# Appendix A. Orbital relaxation energy of a hole to second order

The ΔSCF ionization energy $I_i$ is the Hartree–Fock energy of an ion with a hole in the spin orbital $\phi_i$ minus the Hartree–Fock energy of its parent, each evaluated with its own self-consistent orbitals. With $\varepsilon_i$ the orbital energy in the parent, the relaxation energy $R_i$ is defined by

$$I_i=-\varepsilon_i-R_i. \tag{A1}$$

We express the leading term of $R_i$ through the orbitals and orbital energies of the parent, and show that $-\varepsilon_i$ is an upper bound to the ΔSCF ionization energy of the lowest ion state with the symmetry of the frozen ion.

## A.1 Premises and notation

**Premise 1.** The nuclei are fixed at the same positions in parent and ion, so their mutual repulsion cancels in $I_i$. The electronic Hamiltonian consists of a spin-free one-electron operator $h$ and a spin-free, symmetric pair interaction $v$.

**Premise 2.** Parent and ion are described in the same finite orthonormal set of real spin orbitals. The two-electron integrals are

$$\langle pq|rs\rangle=\iint\phi_p(1)\,\phi_q(2)\,v(1,2)\,\phi_r(1)\,\phi_s(2)\,d1\,d2,$$

and $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$. They obey

$$\langle pq\|rs\rangle=-\langle pq\|sr\rangle=\langle qp\|sr\rangle=\langle rs\|pq\rangle. \tag{A2}$$

**Premise 3.** The parent is an $N$-electron determinant that solves the Hartree–Fock equations, and its canonical orbitals serve as the basis. Every virtual orbital energy lies above every occupied one.

**Premise 4.** Each spin orbital carries a symmetry label, made of its spin projection and its irreducible representation in a symmetry group of the Hamiltonian. This group is $D_{2h}$ or one of its subgroups, the trivial group included. The ion is a single real determinant with as many orbitals of each label as the parent has after removal of $\phi_i$. Its orbitals of spin $\alpha$ and spin $\beta$ vary independently.

**Premise 5.** No other occupied orbital with the label of $\phi_i$ has the energy $\varepsilon_i$. The two spin orbitals of a closed shell have different labels, so their degeneracy is compatible with this premise.

The index $i$ is reserved for the hole. The indices $j,k$ run over the other $N-1$ occupied orbitals, and $a,b$ over the virtual orbitals of the parent. The indices $\mu,\nu$ run over the orbitals that are empty after the removal, that is, the virtual orbitals together with $\phi_i$. The indices $p,q,r,s$ run over the whole basis.

## A.2 The energy of the ion relative to the parent

A determinant is specified, up to a sign, by the projector $P$ onto its occupied orbitals. By the Slater–Condon rules its energy is

$$E[P]=\operatorname{tr}(hP)+\tfrac12\operatorname{tr}\big(P\,G[P]\big),\qquad G[X]_{pq}=\sum_{rs}\langle pr\|qs\rangle X_{sr}. \tag{A3}$$

The map $G$ is linear. The relation $\langle pr\|qs\rangle=\langle rp\|sq\rangle$, contained in (A2), gives it the symmetry

$$\operatorname{tr}\big(X\,G[Y]\big)=\operatorname{tr}\big(Y\,G[X]\big). \tag{A4}$$

Let $P_0$ be the projector of the parent and $E_0=E[P_0]$. By Premise 3 its Fock matrix is diagonal:

$$F=h+G[P_0],\qquad F_{pq}=\varepsilon_p\delta_{pq}.$$

Insert $P=P_0+D$ into (A3). The two terms that contain both $P_0$ and $D$ are equal by (A4), and they combine with $\operatorname{tr}(hD)$ to give $\operatorname{tr}(FD)$. Since $E$ is quadratic in $P$, there is no remainder:

$$E[P_0+D]=E_0+\operatorname{tr}(FD)+\tfrac12\operatorname{tr}\big(D\,G[D]\big). \tag{A5}$$

First remove an electron from a normalized orbital $u$ of the occupied space and leave the rest of that space unchanged. Then $D=-|u\rangle\langle u|$, and the last term of (A5) is $\tfrac12\langle uu\|uu\rangle$, which vanishes by antisymmetry. Hence

$$E\big[P_0-|u\rangle\langle u|\big]-E_0=-\langle u|F|u\rangle. \tag{A6}$$

For $u=\phi_i$ the right-hand side is $-\varepsilon_i$, which is Koopmans' theorem. We write $\Pi=|\phi_i\rangle\langle\phi_i|$ and call the determinant with projector $P_0-\Pi$ the frozen ion. By (A1), $R_i$ is the energy of the frozen ion minus that of the self-consistent ion.

The Fock matrix of the frozen ion is $h+G[P_0-\Pi]=F-W$, where

$$W=G[\Pi],\qquad W_{pq}=\langle pi\|qi\rangle \tag{A7}$$

is the Coulomb and exchange potential of the removed electron. The matrix $W$ is symmetric, and antisymmetry of the integrals gives

$$W_{pi}=W_{ip}=\langle pi\|ii\rangle=0. \tag{A8}$$

The projector $\Pi$ is invariant under the spatial symmetry operations of Premise 4 and under spin rotations about the quantization axis. Therefore $W$ commutes with these operations and has no elements between orbitals of different labels.

Now let the ion have an arbitrary projector $P=P_0-\Pi+\Delta$, so that $\Delta$ is the change of the density matrix on relaxation. Setting $D=-\Pi+\Delta$ in (A5), and using (A4) and $W_{ii}=0$, we obtain

$$E[P]-E_0=-\varepsilon_i+\operatorname{tr}(F\Delta)-\operatorname{tr}(W\Delta)+\tfrac12\operatorname{tr}\big(\Delta\,G[\Delta]\big). \tag{A9}$$

The three traces are, in turn, the change in the sum of parent orbital energies, the interaction of the density change with the hole, and the interaction of the density change with itself.

## A.3 Definition of the order

Orders are counted with the family of Hamiltonians whose one- and two-electron parts are

$$h_\lambda=F-\lambda\,G[P_0],\qquad v_\lambda=\lambda v. \tag{A10}$$

Here $F$ and $G$ keep their meaning from Section A.2. At $\lambda=1$ the family gives the Hamiltonian of Premise 1, and at $\lambda=0$ it describes independent electrons with energies $\varepsilon_p$.

The Fock matrix of $P_0$ in this family is $h_\lambda+\lambda G[P_0]=F$. The parent thus remains a Hartree–Fock solution, with the same orbitals and orbital energies, for every $\lambda$. The steps leading to (A9) can be repeated with $G$ replaced by $\lambda G$ and $W$ by $\lambda W$. The energy of the ion relative to the parent at the same $\lambda$ is then $-\varepsilon_i+\Phi$, with

$$\Phi=\operatorname{tr}(F\Delta)-\lambda\operatorname{tr}(W\Delta)+\tfrac{\lambda}{2}\operatorname{tr}\big(\Delta\,G[\Delta]\big). \tag{A11}$$

The Hartree–Fock equations of the ion state that $\Phi$ is stationary under changes of the determinant. At such a point $R_i(\lambda)=-\Phi$. The term of order $n$ in the relaxation energy is the coefficient of $\lambda^n$ in this function.

## A.4 Expansion in orbital amplitudes

The elements of $\Delta$ are not independent, because $P$ has to remain a projector. By Thouless' theorem, every determinant that is not orthogonal to the frozen ion is spanned by orbitals

$$\tilde\phi_j=\phi_j+\sum_\mu t_{\mu j}\,\phi_\mu, \tag{A12}$$

with a unique set of amplitudes $t_{\mu j}$. Under Premise 4 the independent variables are the amplitudes between orbitals of equal label, and the others are zero. Sums over pairs $\mu j$ are understood to run over the pairs of equal label.

Order the basis with the orbitals $j$ first and the orbitals $\mu$ second. The coefficients of (A12) form the columns of a matrix $C$, whose upper block is the unit matrix and whose lower block is $t$. The overlap matrix of the orbitals is $C^{\mathsf T}C=1+t^{\mathsf T}t$, so the projector is

$$P=C\,(1+t^{\mathsf T}t)^{-1}\,C^{\mathsf T}.$$

Insert $(1+t^{\mathsf T}t)^{-1}=1-t^{\mathsf T}t+O(t^4)$ and subtract the projector of the frozen ion:

$$\Delta=\begin{pmatrix}-t^{\mathsf T}t&t^{\mathsf T}\\ t&t\,t^{\mathsf T}\end{pmatrix}+\begin{pmatrix}O(t^4)&O(t^3)\\ O(t^3)&O(t^4)\end{pmatrix}. \tag{A13}$$

We evaluate the three traces of (A11) in turn. Because $F$ is diagonal, the off-diagonal blocks of (A13) drop out of the first:

$$\operatorname{tr}(F\Delta)=\sum_{\mu j}(\varepsilon_\mu-\varepsilon_j)\,t_{\mu j}^2+O(t^4). \tag{A14}$$

In the second trace the two off-diagonal blocks contribute equally, and each diagonal block gives a quadratic term:

$$\operatorname{tr}(W\Delta)=2\sum_{\mu j}W_{\mu j}t_{\mu j}+\sum_{\mu\nu j}W_{\mu\nu}t_{\mu j}t_{\nu j}-\sum_{\mu jk}W_{jk}t_{\mu j}t_{\mu k}+O(t^3). \tag{A15}$$

The third trace is quadratic in $\Delta$, so its leading term follows from the linear part $\Delta_{\mu j}=\Delta_{j\mu}=t_{\mu j}$. Each of the two factors $\Delta$ can be taken from either off-diagonal block. The product $t_{\mu j}t_{\nu k}$ is therefore multiplied by four integrals,

$$\langle\mu\nu\|jk\rangle+\langle\mu k\|j\nu\rangle+\langle j\nu\|\mu k\rangle+\langle jk\|\mu\nu\rangle.$$

By (A2) the first equals the fourth and the second equals the third, so that

$$\tfrac12\operatorname{tr}\big(\Delta\,G[\Delta]\big)=\sum_{\mu j,\nu k}t_{\mu j}\big(\langle\mu k\|j\nu\rangle+\langle\mu\nu\|jk\rangle\big)t_{\nu k}+O(t^3).$$

Collecting the three traces gives

$$\Phi=\sum_{\mu j}\Big[(\varepsilon_\mu-\varepsilon_j)t_{\mu j}^2-2\lambda W_{\mu j}t_{\mu j}\Big]+\lambda\sum_{\mu j,\nu k}t_{\mu j}M_{\mu j,\nu k}t_{\nu k}+O(t^4,\lambda t^3), \tag{A16}$$

with the coupling matrix

$$M_{\mu j,\nu k}=\langle\mu k\|j\nu\rangle+\langle\mu\nu\|jk\rangle-\delta_{jk}W_{\mu\nu}+\delta_{\mu\nu}W_{jk}. \tag{A17}$$

By (A2), $M$ is symmetric under interchange of the pairs $\mu j$ and $\nu k$.

## A.5 The self-consistent amplitudes

Setting half the derivative of (A16) with respect to $t_{\mu j}$ to zero gives

$$(\varepsilon_\mu-\varepsilon_j)\,t_{\mu j}-\lambda W_{\mu j}+\lambda\sum_{\nu k}M_{\mu j,\nu k}t_{\nu k}=O(t^3,\lambda t^2). \tag{A18}$$

At $\lambda=0$ these equations are solved by $t=0$. Their Jacobian at that point is diagonal, with entries $\varepsilon_\mu-\varepsilon_j$. The entries with $\mu=a$ are positive by Premise 3, and those with $\mu=i$ are nonzero by Premise 5.

The function $\Phi$ is linear in $\lambda$ and rational in $t$, and its denominator does not vanish for real $t$. The analytic implicit function theorem therefore applies. For sufficiently small $|\lambda|$ there is a unique solution $t(\lambda)$ near $t=0$, and it is analytic in $\lambda$. This branch defines the ΔSCF state with a hole in $\phi_i$. Its continuation to $\lambda=1$, where that exists, gives the $I_i$ of (A1).

Write $t=\lambda x+\lambda^2y+O(\lambda^3)$. The terms of (A18) linear in $\lambda$ read $(\varepsilon_\mu-\varepsilon_j)x_{\mu j}=W_{\mu j}$. With (A7) and (A8) they yield

$$x_{aj}=\frac{\langle ai\|ji\rangle}{\varepsilon_a-\varepsilon_j},\qquad x_{ij}=0. \tag{A19}$$

To first order, each remaining occupied orbital mixes with the virtual orbitals under the perturbation $-W$. It does not mix with the vacated orbital at this order, because $W_{ij}=0$. The terms quadratic in $\lambda$ give

$$(\varepsilon_\mu-\varepsilon_j)\,y_{\mu j}=-\sum_{bk}M_{\mu j,bk}\,x_{bk},$$

so the coupling between the amplitudes, and any mixing with $\phi_i$, enters the orbitals at second order or higher.

## A.6 The relaxation energy

Insert $t=\lambda x+\lambda^2y+O(\lambda^3)$ into (A16). The remainder of (A16) is of order $\lambda^4$, and the other terms give

$$\begin{aligned}\Phi={}&\lambda^2\sum_{\mu j}\Big[(\varepsilon_\mu-\varepsilon_j)x_{\mu j}^2-2x_{\mu j}W_{\mu j}\Big]\\&+2\lambda^3\sum_{\mu j}\Big[(\varepsilon_\mu-\varepsilon_j)x_{\mu j}-W_{\mu j}\Big]y_{\mu j}\\&+\lambda^3\sum_{\mu j,\nu k}x_{\mu j}M_{\mu j,\nu k}x_{\nu k}+O(\lambda^4).\end{aligned} \tag{A20}$$

The bracket in the second line vanishes by (A19), so $y$ is not needed for the energy through third order. All terms with $\mu=i$ or $\nu=i$ drop out because $x_{ij}=0$. In the first line, the first term for a pair $aj$ equals $W_{aj}^2/(\varepsilon_a-\varepsilon_j)$, and the second subtracts twice this amount. With $R_i=-\Phi$ we arrive at

$$I_i(\lambda)=-\varepsilon_i-\lambda^2R_i^{(2)}-\lambda^3R_i^{(3)}+O(\lambda^4), \tag{A21}$$

where

$$\boxed{\;R_i^{(2)}=\sum_{j\ne i}^{\text{occ}}\ \sum_a^{\text{virt}}\frac{|\langle ai\|ji\rangle|^2}{\varepsilon_a-\varepsilon_j}\;} \tag{A22}$$

and

$$R_i^{(3)}=-\sum_{aj,bk}x_{aj}\,M_{aj,bk}\,x_{bk}. \tag{A23}$$

The sum in (A22) may run over all pairs, since the numerator vanishes when the labels of $a$ and $j$ differ. Equation (A21) holds under Premises 1–5 as an expansion about $\lambda=0$. Its partial sums, taken at $\lambda=1$, define the second- and third-order estimates of $I_i$.

There is no term linear in $\lambda$, so the Koopmans value agrees with the ΔSCF value through first order. The composition of the second-order term follows from (A14) and (A15):

$$\operatorname{tr}(F\Delta)=\lambda^2R_i^{(2)}+O(\lambda^3),\qquad-\lambda\operatorname{tr}(W\Delta)=-2\lambda^2R_i^{(2)}+O(\lambda^3).$$

At this order, half of the energy gained from the interaction with the hole is spent on deforming the orbitals. The interaction of the density change with itself first appears in $R_i^{(3)}$.

## A.7 Sign and bounds

**The second-order term.** Each numerator in (A22) is a square, and each denominator is positive by Premise 3. For every hole that satisfies the premises, therefore,

$$R_i^{(2)}\ge0. \tag{A24}$$

Equality holds if and only if all $\langle ai\|ji\rangle$ vanish. In that case (A16) has no term linear in $t$, the frozen ion is stationary for every $\lambda$, and $R_i(\lambda)=0$. Otherwise (A21) shows that $R_i(\lambda)>0$ for sufficiently small nonzero $\lambda$.

**The lowest ion state of a symmetry.** The projectors with the numbers of orbitals per label prescribed in Premise 4 form a compact set. The energy is continuous on this set and attains a minimum $E_{\min}$, which is a solution of the Hartree–Fock equations of the ion. The frozen ion belongs to the set and has the energy $E_0-\varepsilon_i$. It follows that

$$E_{\min}-E_0\le-\varepsilon_i. \tag{A25}$$

This argument uses no expansion and holds at $\lambda=1$. All determinants of the set have the same total spin projection and the same spatial symmetry, and admitting further determinants of that symmetry cannot raise the minimum. Thus $-\varepsilon_i$ is an upper bound to the ΔSCF ionization energy of the lowest ion state with the symmetry of the frozen ion.

Holes in different orbitals of one label belong to the same set, so (A25) is sharpest when $\phi_i$ is the highest occupied orbital of its label. For this hole the frozen ion is the unique minimum at $\lambda=0$, because it fills the lowest orbitals of every label. By compactness the minimum tends to the frozen ion as $\lambda\to0$. By the uniqueness shown in Section A.5, it then coincides with the branch $t(\lambda)$ for small $\lambda$.

**A deeper hole.** Suppose that an occupied orbital $\phi_j$ with the label of $\phi_i$ has $\varepsilon_j>\varepsilon_i$. Choose $u=\phi_i\cos\theta-\phi_j\sin\theta$ in (A6):

$$E-E_0=-\varepsilon_i-(\varepsilon_j-\varepsilon_i)\sin^2\theta. \tag{A26}$$

The energy falls as the hole is rotated into the higher orbital. Correspondingly, the Hessian of (A16) at $\lambda=0$ has the negative eigenvalue $2(\varepsilon_i-\varepsilon_j)$, and by continuity a negative eigenvalue persists along the branch for small $\lambda$. For small $\lambda$ the deep-hole solution is therefore not a minimum.

A bound for a constrained deep hole is obtained by requiring $\phi_i$ to stay empty, that is, $P\phi_i=0$, or $t_{ij}=0$ for all $j$. The constrained set is again compact and contains the frozen ion. The relaxation energy $\bar R_i$ obtained by minimizing over it therefore satisfies $\bar R_i\ge0$ at every $\lambda$.

At $\lambda=0$ the frozen ion is the unique minimum of the constrained set. For small $\lambda$ the constrained minimum thus follows from Sections A.5 and A.6 with the amplitudes $t_{ij}$ omitted. These amplitudes contribute to neither (A22) nor (A23), so

$$\bar R_i\ge0,\qquad R_i-\bar R_i=O(\lambda^4). \tag{A27}$$

## A.8 Closed-shell parent

Let the parent consist of doubly occupied spatial orbitals, and remove the $\alpha$ electron from the spatial orbital $c$. In this section $j$ and $a$ denote occupied and virtual spatial orbitals, and $(pq|rs)=\langle pr|qs\rangle$ denotes the spatial integral between the charge distributions $pq$ and $rs$. Define

$$A_{aj}=(aj|cc),\qquad B_{aj}=(ac|jc).$$

Spin integration turns the matrix element in (A22) into $A_{aj}-B_{aj}$ for a pair of spin $\alpha$, and into $A_{aj}$ for a pair of spin $\beta$. The orbital $c$ retains its $\beta$ electron and contributes through that spin alone. Hence

$$R_c^{(2)}=\sum_a\frac{(ac|cc)^2}{\varepsilon_a-\varepsilon_c}+\sum_{j\ne c}\sum_a\frac{(A_{aj}-B_{aj})^2+A_{aj}^2}{\varepsilon_a-\varepsilon_j}. \tag{A28}$$

The numerator of the second sum can be rearranged as

$$(A-B)^2+A^2=2\left(A-\tfrac12B\right)^2+\tfrac12B^2. \tag{A29}$$

To identify the two parts, give the pair $aj$ the same amplitude $x$ for both spins. Its contribution to the first line of (A20) is then $\lambda^2[2(\varepsilon_a-\varepsilon_j)x^2-4(A-B/2)x]$, with the minimum $-2\lambda^2(A-B/2)^2/(\varepsilon_a-\varepsilon_j)$. The first part of (A29) is therefore the relaxation of the charge density. The second is the additional gain from spin polarization.

## A.9 Illustration: a carbon 1s hole in a model of CH₄

### The model

We represent methane by ten electrons in nine orthonormal spatial orbitals. These are the carbon 1s orbital $c$ and, for each of four equivalent bonds $n$, a carbon hybrid $\chi_n$ and a hydrogen orbital $\xi_n$. The bonds of the parent are taken as nonpolar, with canonical orbitals

$$\varphi_n^{\pm}=(\chi_n\pm\xi_n)/\sqrt2.$$

The orbitals $c$ and $\varphi_n^+$ are doubly occupied, and the $\varphi_n^-$ are virtual. The model is specified by its orbital energies and two-electron integrals. Its one-electron matrix is defined as $h=F-G[P_0]$, which makes the parent self-consistent.

All values in the following table are assumed, round parameters, and the results below belong to this model. The indices $n$ and $m$ denote different bonds.

| Quantity | Definition | Assumed value (eV) |
|---|---|---|
| $\varepsilon_c$ | energy of $c$ | −300 |
| $\varepsilon_+$ | energy of $\varphi_n^+$ | −15 |
| $\varepsilon_-$ | energy of $\varphi_n^-$ | 15 |
| $U$ | $(\chi_n\chi_n\vert\chi_n\chi_n)=(\xi_n\xi_n\vert\xi_n\xi_n)$ | 20 |
| $\gamma$ | $(\chi_n\chi_n\vert\xi_n\xi_n)$ | 14 |
| $\gamma_{\rm CC}$ | $(\chi_n\chi_n\vert\chi_m\chi_m)$ | 15 |
| $\gamma_{\rm HH}$ | $(\xi_n\xi_n\vert\xi_m\xi_m)$ | 8 |
| $\gamma_{\rm CH}$ | $(\chi_n\chi_n\vert\xi_m\xi_m)$ | 10 |
| $J_{\rm C}$ | $(\chi_n\chi_n\vert cc)$ | 22 |
| $J_{\rm H}$ | $(\xi_n\xi_n\vert cc)$ | 13 |
| $K$ | $(\chi_nc\vert\chi_nc)$ | 1 |

The integral $(cc|cc)$ does not enter the results and may have any value. All other integrals, unless related to the listed ones by permutational symmetry, are set to zero. We use the spin projection as the sole label. Since $\varepsilon_c<\varepsilon_+<\varepsilon_-$, Premises 3 and 5 hold, and the 1s hole is a deeper hole in the sense of Section A.7.

### Second-order estimate

The first sum in (A28) vanishes in the model. In the second, each bonding orbital couples to the antibonding orbital of the same bond, with $A=(J_{\rm C}-J_{\rm H})/2$ and $B=K/2$. Introduce

$$d=\varepsilon_--\varepsilon_+,\qquad w_\alpha=J_{\rm C}-J_{\rm H}-K,\qquad w_\beta=J_{\rm C}-J_{\rm H}.$$

Their values are $d$ = 30 eV, $w_\alpha$ = 8.0 eV and $w_\beta$ = 9.0 eV. The four bonds together give

$$R_c^{(2)}=\frac{w_\alpha^2+w_\beta^2}{d}, \tag{A30}$$

which amounts to 4.833 eV. According to (A29), charge relaxation accounts for 4.817 eV and spin polarization for 0.017 eV.

### Self-consistent solution

In the ion, let the occupied orbital of spin $\tau$ in each bond be $\varphi_n^+\cos\theta_\tau+\varphi_n^-\sin\theta_\tau$, with $|\theta_\tau|<\pi/4$, and put $z_\tau=\sin2\theta_\tau$. In the basis $(\chi_n,\xi_n)$ the density change for one bond and one spin is

$$\Delta^\tau=\frac12\begin{pmatrix}z_\tau&-\rho_\tau\\-\rho_\tau&-z_\tau\end{pmatrix},\qquad\rho_\tau=1-\sqrt{1-z_\tau^2}.$$

With the listed integrals, a density matrix that is block diagonal in the core and the bonds produces a Fock matrix with the same blocks. The bonds are equivalent, so stationarity with respect to $z_\alpha$ and $z_\beta$ satisfies all the Hartree–Fock equations of the ion.

Summed over the four bonds, the first two traces in (A11) are

$$\operatorname{tr}(F\Delta)=2d\sum_\tau\rho_\tau,\qquad\operatorname{tr}(W\Delta)=2\sum_\tau w_\tau z_\tau.$$

Each hybrid gains $(z_\alpha+z_\beta)/2$ electrons and each hydrogen orbital loses as many. The Coulomb part of $\tfrac12\operatorname{tr}(\Delta G[\Delta])$ is therefore $\tfrac12\Gamma(z_\alpha+z_\beta)^2$, where

$$\Gamma=2(U-\gamma)+3(\gamma_{\rm CC}+\gamma_{\rm HH}-2\gamma_{\rm CH})$$

has the value 21 eV. The exchange part is $-\tfrac12$ times the sum of the squared elements of $\Delta^\tau$ over bonds and spins, weighted with $U$ on the diagonal and $\gamma$ off it. This equals $-\sum_\tau(Uz_\tau^2+\gamma\rho_\tau^2)$. Using $\rho_\tau^2=2\rho_\tau-z_\tau^2$, we find

$$\Phi=\sum_\tau\Big[2(d-\lambda\gamma)\rho_\tau-\lambda(U-\gamma)z_\tau^2-2\lambda w_\tau z_\tau\Big]+\frac{\lambda}{2}\Gamma(z_\alpha+z_\beta)^2. \tag{A31}$$

Since $\rho_\tau=z_\tau^2/2+O(z_\tau^4)$, the first-order solution is $z_\tau=\lambda w_\tau/d$. Inserting it into (A31) reproduces (A30) at order $\lambda^2$, and at order $\lambda^3$ it gives

$$R_c^{(3)}=\frac{U(w_\alpha^2+w_\beta^2)}{d^2}-\frac{\Gamma(w_\alpha+w_\beta)^2}{2d^2}. \tag{A32}$$

Without expansion, the stationarity conditions of (A31) are

$$\frac{2(d-\lambda\gamma)z_\tau}{\sqrt{1-z_\tau^2}}-2\lambda(U-\gamma)z_\tau+\lambda\Gamma(z_\alpha+z_\beta)=2\lambda w_\tau. \tag{A33}$$

The parameters satisfy $d>U>\gamma>0$ and $\Gamma>0$, and the second derivative of $\rho_\tau$ with respect to $z_\tau$ is at least unity. For $0\le\lambda\le1$ the eigenvalues of the Hessian of (A31) are thus at least $2(d-\lambda U)>0$. The slope of $\Phi$ diverges outward as $z_\tau\to\pm1$, so the minimum lies inside the domain. Equations (A33) consequently have a unique solution, which is the branch of Section A.5 continued up to $\lambda=1$.

Continuing this branch to $\lambda=1$ tests the expansion (A21) against the full minimum of (A31). The figure shows $R_c(\lambda)/\lambda^2$ for the assumed parameters, so that the second-order estimate is the constant $R_c^{(2)}$ = 4.83 eV and the estimate through third order is a line of slope $R_c^{(3)}$ = -0.15 eV. The self-consistent curve starts along this line and bends slightly below it, reaching 4.66 eV at $\lambda=1$.

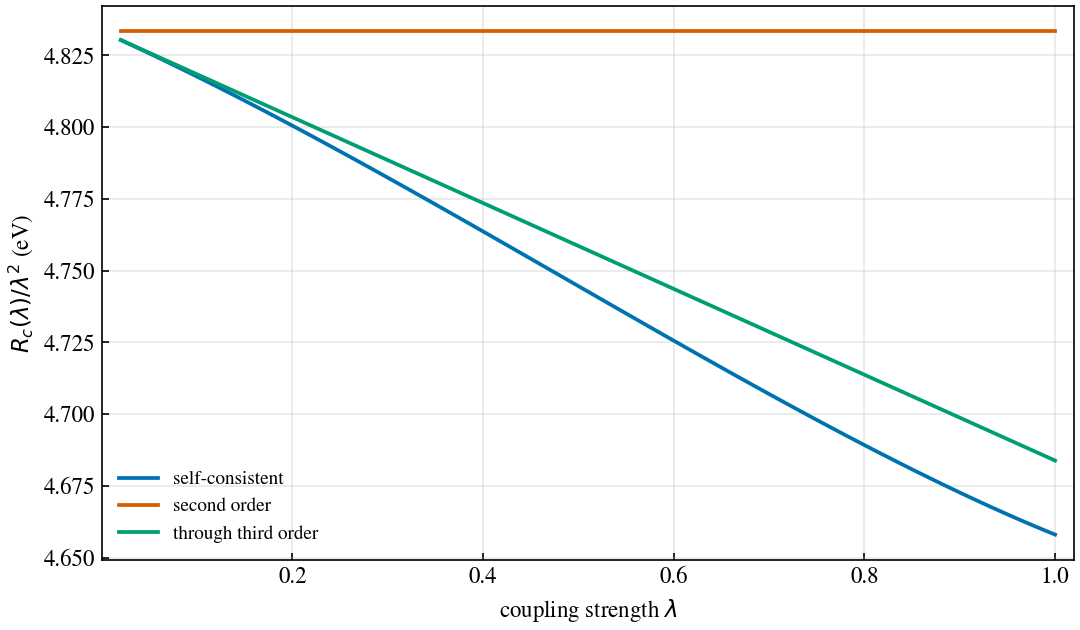

### Results

At $\lambda=1$ the numerical solution of (A33) is $z_\alpha$ = 0.227 and $z_\beta$ = 0.310. Relaxation moves $2(z_\alpha+z_\beta)$ = 1.07 electrons from the hydrogen orbitals to the carbon hybrids, compared with 1.13 from the first-order amplitudes. The energies follow from (A30), (A32) and (A31).

| Treatment | Relaxation energy (eV) | Ionization energy (eV) |
|---|---|---|
| Frozen orbitals | none | 300.00 |
| Second order | 4.83 | 295.17 |
| Through third order | 4.68 | 295.32 |
| Self-consistent | 4.66 | 295.34 |

The third-order term, -0.15 eV, is the difference between the two parts of (A32), 3.22 eV from exchange and 3.37 eV from Coulomb repulsion. For the assumed parameters it is less than a tenth of either part. Including it reduces the deviation from the self-consistent relaxation energy from 3.8 % to 0.55 %.

The second-order estimate of the ionization energy lies below the self-consistent value, so subtracting $R_c^{(2)}$ from $-\varepsilon_c$ does not preserve an upper bound. The Koopmans value of the model lies above the self-consistent one by 4.66 eV, for which the second-order formula (A22) gives 4.83 eV.